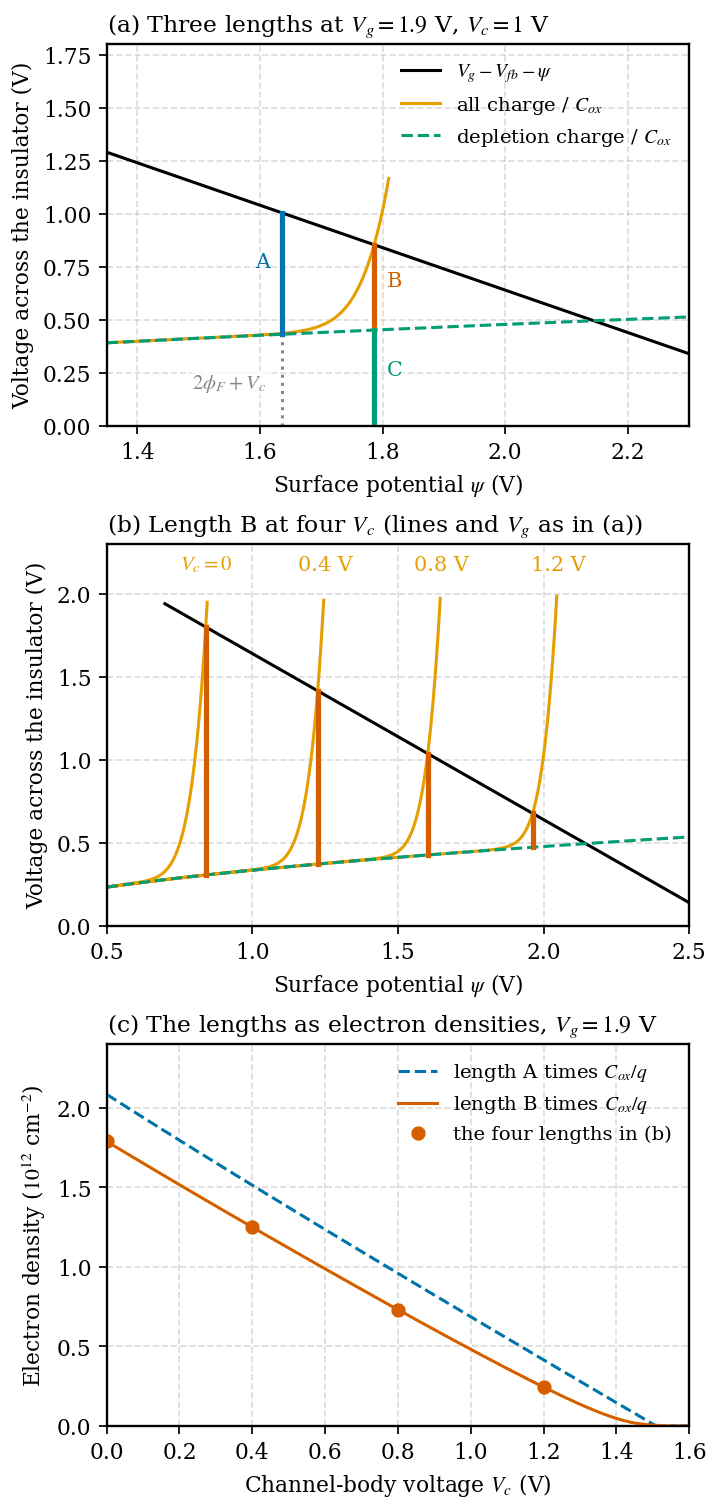

Start with a voltage balance. The gate voltage $V_g$, less the flat-band voltage $V_{fb}$, is shared between the semiconductor surface, which takes $\psi$, and the insulator, which takes the rest. That remainder is the black line, with slope $-1$.

The insulator's voltage must also equal the semiconductor charge per area divided by the insulator capacitance $C_{ox}$. Ionised acceptors supply the slowly rising green dashed curve. Electrons add the steep part of the yellow-orange curve, because their density at the surface grows as

$$\exp\left[(\psi-2\phi_F-V_c)/V_t\right],\qquad V_t=0.030\ \text{V}.$$

Here $V_c$ is the channel-body voltage and $2\phi_F=0.64$ V for this silicon-like p-type body at 350 K. Where black meets yellow-orange, both conditions hold. Below that crossing in (a), C is the acceptors' share and B the electrons'.

Length A assumes that $\psi$ stops at the dotted line. There, however, the electron density at the surface only equals the acceptor density. Filling the channel takes several more $V_t$ of surface potential, during which black falls and green rises. So B is shorter than A.

Raising $V_c$ moves the steep wall to the right, as (b) shows, and B shrinks from both ends. This gives the nearly straight descent in (c). For $V_c$ up to about 0.6 V, the densities are rough, since the model omits electron degeneracy and confinement.

Length A vanishes where black meets green. Read that $\psi$ in (b) and subtract $2\phi_F$: you have the foot of the blue line in (c). The solid curve keeps a small tail there, because the exponential never reaches zero.

Now raise $V_g$ from 1.9 to 2.1 V. Black moves up by 0.2 V, while green, with a local slope of about 0.12, stays put. Their meeting point moves right by $\delta$, where

$$\delta+0.12\,\delta=0.2\ \text{V},\qquad \delta\approx0.18\ \text{V}.$$

Add $\delta$ to the blue foot you read in (c) to find the channel-body voltage at which A vanishes for the new gate voltage.

Timing: the run behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
